# The Smit–Beljers formula with damping

## Premises

**Student:** The claim is that the curvature of the free energy fixes the resonance frequency of a magnet and, together with one damping constant, the width of its line. What must be assumed for that?

**Lecturer:** Four things. First, the magnetisation is uniform and of fixed length, $\mathbf M=M_s\mathbf m$, with the unit vector $\mathbf m=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$.

Second, the free energy per unit volume, $F(\theta,\varphi)$, is a smooth function of that direction. It contains the energy in the static applied field, the anisotropy energy and the demagnetising energy. Subscripts $\theta$ and $\varphi$ on $F$ denote partial derivatives.

Third, the motion obeys the Gilbert equation

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad \mathbf B_{\rm eff}=-\frac1{M_s}\frac{\partial F}{\partial\mathbf m}.\tag{1}$$

We use SI units, with $\mathbf B_{\rm eff}$ in tesla. The constant $\gamma>0$ is the magnitude of the gyromagnetic ratio, in radians per second and tesla. The damping constant $\alpha>0$ is a pure number, independent of direction and frequency.

Fourth, the motion has small amplitude about a minimum of $F$ at which the curvature is positive in every direction.

## Equations for the two angles

**Student:** I object already. $F$ is defined on the unit sphere, so its derivative along $\mathbf m$ has no meaning.

**Lecturer:** That component drops out of $\mathbf m\times\mathbf B_{\rm eff}$, so the two tangential components suffice. Let $\mathbf e_\theta$ and $\mathbf e_\varphi$ be the unit vectors of increasing $\theta$ and $\varphi$. They satisfy $\mathbf m\times\mathbf e_\theta=\mathbf e_\varphi$ and $\mathbf m\times\mathbf e_\varphi=-\mathbf e_\theta$. A displacement on the sphere is $d\theta\,\mathbf e_\theta+\sin\theta\,d\varphi\,\mathbf e_\varphi$, so the velocity and the tangential field are

$$\dot{\mathbf m}=\dot\theta\,\mathbf e_\theta+\sin\theta\,\dot\varphi\,\mathbf e_\varphi,\qquad \mathbf B_\perp=-\frac1{M_s}\left(F_\theta\,\mathbf e_\theta+\frac{F_\varphi}{\sin\theta}\,\mathbf e_\varphi\right).$$

With the abbreviation $\kappa=\gamma/M_s$, the two terms on the right of (1) become

$$-\gamma\,\mathbf m\times\mathbf B_{\rm eff}=\kappa\left(F_\theta\,\mathbf e_\varphi-\frac{F_\varphi}{\sin\theta}\,\mathbf e_\theta\right),$$

$$\alpha\,\mathbf m\times\dot{\mathbf m}=\alpha\left(\dot\theta\,\mathbf e_\varphi-\sin\theta\,\dot\varphi\,\mathbf e_\theta\right).$$

Comparing the components along $\mathbf e_\theta$ and $\mathbf e_\varphi$ gives

$$\dot\theta+\alpha\sin\theta\,\dot\varphi=-\kappa\frac{F_\varphi}{\sin\theta},\qquad \sin\theta\,\dot\varphi-\alpha\dot\theta=\kappa F_\theta.\tag{2}$$

**Student:** The damping enters one equation with a plus sign and the other with a minus sign. How do I know that it removes energy?

**Lecturer:** Take $F_\theta$ and $F_\varphi$ from (2) and insert them in $\dot F=F_\theta\dot\theta+F_\varphi\dot\varphi$. The two products $\sin\theta\,\dot\theta\dot\varphi$ cancel, which leaves

$$\dot F=-\frac{\alpha}{\kappa}\left(\dot\theta^2+\sin^2\theta\,\dot\varphi^2\right)=-\frac{\alpha M_s}{\gamma}\,|\dot{\mathbf m}|^2.\tag{3}$$

In a static field the free energy therefore falls as long as the magnetisation moves.

## Small oscillations

**Lecturer:** By (2), the magnetisation rests at a direction $(\theta_0,\varphi_0)$ where $F_\theta=F_\varphi=0$. Choose the polar axis so that $\sin\theta_0\neq0$, and measure the displacements as arc lengths on the sphere:

$$u=\theta-\theta_0,\qquad v=\sin\theta_0\,(\varphi-\varphi_0).$$

To second order the energy is

$$F=F_0+\tfrac12\left(au^2+2cuv+bv^2\right),$$

$$a=F_{\theta\theta},\qquad b=\frac{F_{\varphi\varphi}}{\sin^2\theta_0},\qquad c=\frac{F_{\theta\varphi}}{\sin\theta_0},\tag{4}$$

with all second derivatives taken at the equilibrium. I call $a$, $b$ and $c$ the stiffnesses. The fourth premise means $a>0$, $b>0$ and $ab-c^2>0$. To first order, $F_\theta=au+cv$ and $F_\varphi/\sin\theta=cu+bv$, so (2) becomes

$$\dot u+\alpha\dot v=-\kappa(cu+bv),\qquad \dot v-\alpha\dot u=\kappa(au+cv).\tag{5}$$

**Student:** You replaced $\sin\theta$ by $\sin\theta_0$. Its variation is of first order in $u$, like the terms you kept.

**Lecturer:** In (2) that variation multiplies either $\dot\varphi$ or $F_\varphi$. Both vanish at equilibrium and are themselves of first order, so the products are of second order. The derivatives in (4) are evaluated at the equilibrium direction because the motion is expanded about it; that direction need not be the direction of the applied field.

Now let $u$ and $v$ be the real parts of $\hat u\,e^{-i\omega t}$ and $\hat v\,e^{-i\omega t}$. In this convention a negative imaginary part of $\omega$ means decay. Writing the second equation of (5) first, we have

$$\begin{pmatrix}\kappa a-i\alpha\omega&\kappa c+i\omega\\ \kappa c-i\omega&\kappa b-i\alpha\omega\end{pmatrix}\begin{pmatrix}\hat u\\ \hat v\end{pmatrix}=\begin{pmatrix}0\\0\end{pmatrix}.\tag{6}$$

The determinant is

$$D(\omega)=(\kappa a-i\alpha\omega)(\kappa b-i\alpha\omega)-\kappa^2c^2-\omega^2=\omega_0^2-(1+\alpha^2)\,\omega^2-i\omega\Delta,$$

where I have defined

$$\omega_0=\kappa\sqrt{ab-c^2},\qquad \Delta=\alpha\kappa\,(a+b).\tag{7}$$

A nonzero solution requires $D=0$. The roots of this quadratic are

$$\omega=\pm\,\omega_d-i\Gamma,\qquad \omega_d=\frac{\sqrt{(1+\alpha^2)\,\omega_0^2-\Delta^2/4}}{1+\alpha^2},\qquad \Gamma=\frac{\Delta}{2(1+\alpha^2)}.\tag{8}$$

When $\omega_d$ is real, the magnetisation precesses at the angular frequency $\omega_d$ with an amplitude that decays as $e^{-\Gamma t}$. For $\alpha\to0$ the frequency tends to $\omega_0$.

**Student:** But $b$ and $c$ have $\sin\theta_0$ in the denominator. By moving my polar axis towards the magnetisation I seem able to make the frequency as large as I like.

**Lecturer:** The numerators change as well. The coordinates $u$ and $v$ are displacements along two perpendicular unit vectors in the tangent plane. Another polar axis gives another such pair, so the new displacements are a rotation of the old ones, plus terms of second order. Those terms leave the quadratic part of $F$ unchanged, because the first derivatives of $F$ vanish. The stiffness matrix

$$\begin{pmatrix}a&c\\c&b\end{pmatrix}$$

is thus rotated, and its eigenvalues $k_1$ and $k_2$, the principal stiffnesses, stay the same. Equation (7) contains its determinant and its trace:

$$\omega_0=\kappa\sqrt{k_1k_2},\qquad \Delta=\alpha\kappa\,(k_1+k_2).$$

Neither depends on the polar axis. If the equilibrium lies at a pole, choose another axis.

## What weak damping means

**Student:** Then I take $\alpha\ll1$, and (8) gives $\omega_d\approx\omega_0$.

**Lecturer:** That condition is not sufficient, because (8) also compares $\Delta$ with $\omega_0$. Define

$$\varepsilon=\frac{\Delta}{2\omega_0}=\alpha\,\frac{k_1+k_2}{2\sqrt{k_1k_2}}\ \ge\ \alpha.\tag{9}$$

The inequality is that between the arithmetic and geometric means, with equality for $k_1=k_2$. In terms of $\varepsilon$,

$$\frac{\omega_d}{\omega_0}=\frac{\sqrt{1+\alpha^2-\varepsilon^2}}{1+\alpha^2}=1-\frac{\alpha^2+\varepsilon^2}{2}+\dots,\tag{10}$$

where the omitted terms are of fourth order in $\alpha$ and $\varepsilon$. If $k_2$ tends to zero at fixed $k_1$, then $\varepsilon$ grows without bound, however small $\alpha$ is. Once $\varepsilon^2>1+\alpha^2$, both roots (8) are imaginary and the magnetisation relaxes without oscillating.

So by weak damping I mean $\varepsilon\ll1$, which by (9) includes $\alpha\ll1$. Then $\omega_d=\omega_0$ and $\Gamma=\Delta/2$, with relative corrections of order $\varepsilon^2$.

## The linewidth

**Student:** You have a decay rate, but I asked for a linewidth. Which curve has that width, and is it the half width or the full width?

**Lecturer:** The curve is the absorbed power against the angular frequency of a drive, at fixed static field. Apply a weak field $B_1\cos\omega t$ along the direction that $\mathbf e_\varphi$ has at equilibrium, with $\omega$ now real and positive. To lowest order this adds $-M_sB_1v\cos\omega t$ to the energy, and hence $\gamma B_1\cos\omega t$ to the right side of the first equation of (5). The right side of (6) becomes the column $(0,\gamma B_1)$, and Cramer's rule gives the steady response

$$\hat u=-\gamma B_1\frac{\kappa c+i\omega}{D},\qquad \hat v=\gamma B_1\frac{\kappa a-i\alpha\omega}{D}.$$

In the steady state $F$ returns to its value after each period, so the mean power supplied by the drive equals the mean loss given by (3). The period average of $|\dot{\mathbf m}|^2$ is $\omega^2(|\hat u|^2+|\hat v|^2)/2$. The absorbed power per unit volume is therefore

$$P(\omega)=\frac{\alpha\gamma M_sB_1^2}{2\Delta^2}\,N(\omega)\,L(\omega),\tag{11}$$

with

$$N=\kappa^2(a^2+c^2)+(1+\alpha^2)\,\omega^2,\qquad L=\frac{\omega^2\Delta^2}{X^2+\omega^2\Delta^2},\qquad X=\omega_0^2-(1+\alpha^2)\,\omega^2.$$

The factor $L$ takes its maximum value 1 where $X=0$, at $\omega_r=\omega_0/\sqrt{1+\alpha^2}$. It equals $1/2$ where $X=\mp\omega\Delta$. The positive roots of these two quadratics are

$$\omega_\pm=\frac{\sqrt{\Delta^2+4(1+\alpha^2)\,\omega_0^2}\pm\Delta}{2(1+\alpha^2)},$$

and their separation is

$$\omega_+-\omega_-=\frac{\Delta}{1+\alpha^2}=2\Gamma.$$

The full width of $L$ at half maximum is twice the decay rate of the amplitude.

**Student:** That is the width of $L$. The power also contains $N$, which depends on frequency.

**Lecturer:** We can bound that dependence. From the definitions, $N(\omega)-N(\omega_r)=-X$ and $N(\omega_r)\ge\omega_0^2$. Between the half-maximum points, $|X|\le\omega_+\Delta$. Hence, across the line,

$$\frac{|N(\omega)-N(\omega_r)|}{N(\omega_r)}\le\frac{\omega_+\Delta}{\omega_0^2}=2\varepsilon\,\frac{\omega_+}{\omega_0}.$$

As $\varepsilon\to0$, the ratio $\omega_+/\omega_0$ tends to 1 and the bound tends to zero. To leading order $N$ is constant over the line, and $P$ has the shape of $L$. In the same order $X=2\omega_0(\omega_0-\omega)$ and $\omega\Delta=\omega_0\Delta$ near resonance, so

$$P(\omega)\propto\frac{(\Delta/2)^2}{(\omega-\omega_0)^2+(\Delta/2)^2}.$$

This is a Lorentzian centred at $\omega_0$, with full width $\Delta$ at half maximum.

**Student:** You drove along $\mathbf e_\varphi$. Could another direction give another width?

**Lecturer:** A component along the equilibrium magnetisation exerts no torque in first order. Any direction in the tangent plane can be made $\mathbf e_\varphi$ by a choice of polar axis, and that choice changes neither $\omega_0$ nor $\Delta$. The result thus holds for any linearly polarised drive with a transverse component.

Inserting (4) in (7) gives the Smit–Beljers formula and its linewidth:

$$\boxed{\omega_0=\frac{\gamma}{M_s\sin\theta_0}\sqrt{F_{\theta\theta}F_{\varphi\varphi}-F_{\theta\varphi}^2}}\tag{12}$$

$$\boxed{\Delta=\frac{\alpha\gamma}{M_s}\left(F_{\theta\theta}+\frac{F_{\varphi\varphi}}{\sin^2\theta_0}\right)}\tag{13}$$

Both are angular frequencies; in hertz they are $f_0=\omega_0/2\pi$ and $\Delta f=\Delta/2\pi$. They hold for uniform magnetisation of fixed length, Gilbert damping with constant $\alpha$, linear response about a minimum with positive principal stiffnesses, $\sin\theta_0\neq0$ and $\varepsilon\ll1$.

**Student:** For a moment in a field $B$ with no anisotropy I expect the frequency $\gamma B$ and the width $2\alpha\omega_0$. Do I get them?

**Lecturer:** Put the field along $x$, so that $F=-M_sB\sin\theta\cos\varphi$. At the minimum, $\theta_0=\pi/2$ and $\varphi_0=0$, we find $a=b=M_sB$ and $c=0$. Then $\omega_0=\gamma B$ and $\Delta=2\alpha\omega_0$. With unequal principal stiffnesses, (9) shows that the width exceeds $2\alpha\omega_0$ by the factor $\varepsilon/\alpha$.

## An iron film on GaAs

**Student:** How large is that factor in a film with cubic and uniaxial anisotropy?

**Lecturer:** Take a model of an epitaxial iron film on GaAs(001), with $x$ along $[100]$, $y$ along $[010]$ and the normal $z$ along $[001]$. The film is laterally infinite, so its demagnetising energy density is $\mu_0M_s^2m_z^2/2$. We assume a cubic anisotropy of strength $K_1$, and represent the substrate by an assumed uniaxial term of strength $K_u$ that favours the $[110]$ axis. A field $\mathbf B$ lies in the plane, at the angle $\varphi_B$ from $[100]$:

$$F=-M_s\mathbf B\cdot\mathbf m+\tfrac12\mu_0M_s^2m_z^2+K_1\left(m_x^2m_y^2+m_y^2m_z^2+m_z^2m_x^2\right)-\tfrac12K_u(m_x+m_y)^2.$$

In angles this reads

$$\begin{aligned}F={}&-M_sB\sin\theta\cos(\varphi-\varphi_B)+\tfrac12\mu_0M_s^2\cos^2\theta\\&+\tfrac14K_1\left(\sin^4\theta\,\sin^22\varphi+\sin^22\theta\right)-\tfrac12K_u\sin^2\theta\,(1+\sin2\varphi).\end{aligned}$$

The energy is unchanged under $\theta\to\pi-\theta$. Therefore $F_\theta$ vanishes at $\theta_0=\pi/2$ for every $\varphi$, and so $c=0$. The remaining equilibrium condition is

$$F_\varphi=M_sB\sin(\varphi_0-\varphi_B)+\tfrac12K_1\sin4\varphi_0-K_u\cos2\varphi_0=0.\tag{14}$$

One more derivative with respect to $\varphi$ gives

$$b=M_sB\cos(\varphi_0-\varphi_B)+2K_1\cos4\varphi_0+2K_u\sin2\varphi_0.\tag{15}$$

For $a$, put $\theta=\pi/2+u$. To second order, $\sin\theta=1-u^2/2$, $\cos^2\theta=u^2$, $\sin^4\theta=1-2u^2$ and $\sin^22\theta=4u^2$. Collecting the coefficient of $u^2/2$ and using $2-\sin^22\varphi=(3+\cos4\varphi)/2$, we obtain

$$a=M_sB\cos(\varphi_0-\varphi_B)+\mu_0M_s^2+\tfrac12K_1(3+\cos4\varphi_0)+K_u(1+\sin2\varphi_0).\tag{16}$$

**Student:** Can I set $\varphi_0=\varphi_B$ and skip (14)?

**Lecturer:** Along $[110]$ and $[1\bar10]$, where $\varphi_B=\pm\pi/4$, that choice solves (14), and you must then check that $a$ and $b$ are positive. Along $[100]$ it fails, since $F_\varphi=-K_u$ at $\varphi=0$. For that field $F_\varphi$ is positive at $\varphi=\pi/4$, so we solve (14) for the root in between.

For the numbers, take the spin moment of iron, 2.13 $\mu_B$ per atom (compiled value, Ekholm 2018), as the whole moment. With an assumed density of 8.5 × 10²⁸ atoms per m³, this gives $M_s$ = 1.68 × 10⁶ A/m, or $\mu_0M_s$ = 2.11 T. An assumed $g$ factor of 2 gives $\gamma/2\pi=g\mu_B/h$ = 28.0 GHz/T. Assume also $K_1$ = 4 × 10⁴ J/m³, $K_u$ = 2 × 10⁴ J/m³ and $\alpha$ = 0.004. The results belong to this model. In a field of 0.1 T, equations (12) to (16) give:

| Field along | $[100]$ | $[110]$ | $[1\bar10]$ |
|---|---|---|---|
| $\varphi_0$ (degrees) | 4.6 | 45.0 | -45.0 |
| $a/M_s$ (T) | 2.27 | 2.26 | 2.23 |
| $b/M_s$ (T) | 0.149 | 0.0762 | 0.0285 |
| $f_0$ (GHz) | 16.3 | 11.6 | 7.07 |
| $\Delta f$ (MHz) | 271 | 261 | 253 |
| $\varepsilon$ | 0.00833 | 0.0113 | 0.0179 |
| $\Delta/(2\alpha\omega_0)$ | 2.08 | 2.81 | 4.48 |

Both stiffnesses are positive in each column, so all three states are minima.

What happens to the frequency and the width between these directions? The plot shows $f_0$ and $\Delta f$, each divided by its value for a field along $[100]$, as the field of 0.1 T turns in the plane and $\varphi_0$ follows from (14) at every angle. The frequency dips to 0.71 of that value along $[110]$ and to 0.43 along $[1\bar10]$, while the width falls no lower than 0.94 of its own.

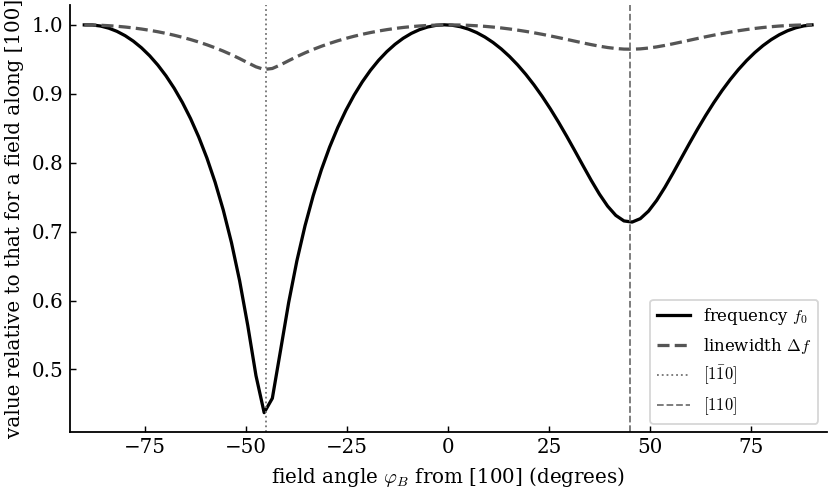

**Student:** The last column has the largest $\varepsilon$. Does weak damping hold there?

**Lecturer:** By (10), the frequency of free precession lies below $\omega_0$ by the fraction 1.7 × 10⁻⁴. Locating the half-power points of the full expression (11) numerically gives a width of 253.3 MHz, against 253.3 MHz from (13).

**Student:** Turning the field changes the frequency by more than a factor of two, yet the width changes by less than a tenth. Why do they not follow each other?

**Lecturer:** The frequency depends on the product $ab$, so it follows the square root of the small in-plane stiffness $b$, which the anisotropies change strongly. The width depends on the sum $a+b$. More than four fifths of that sum is the demagnetising term $\mu_0M_s^2$, which is the same for all three directions. If you took the width to be $2\alpha\omega_0$, you would infer a damping constant of 0.00833 along $[100]$ and 0.0179 along $[1\bar10]$, although the model has the single value $\alpha$ = 0.004.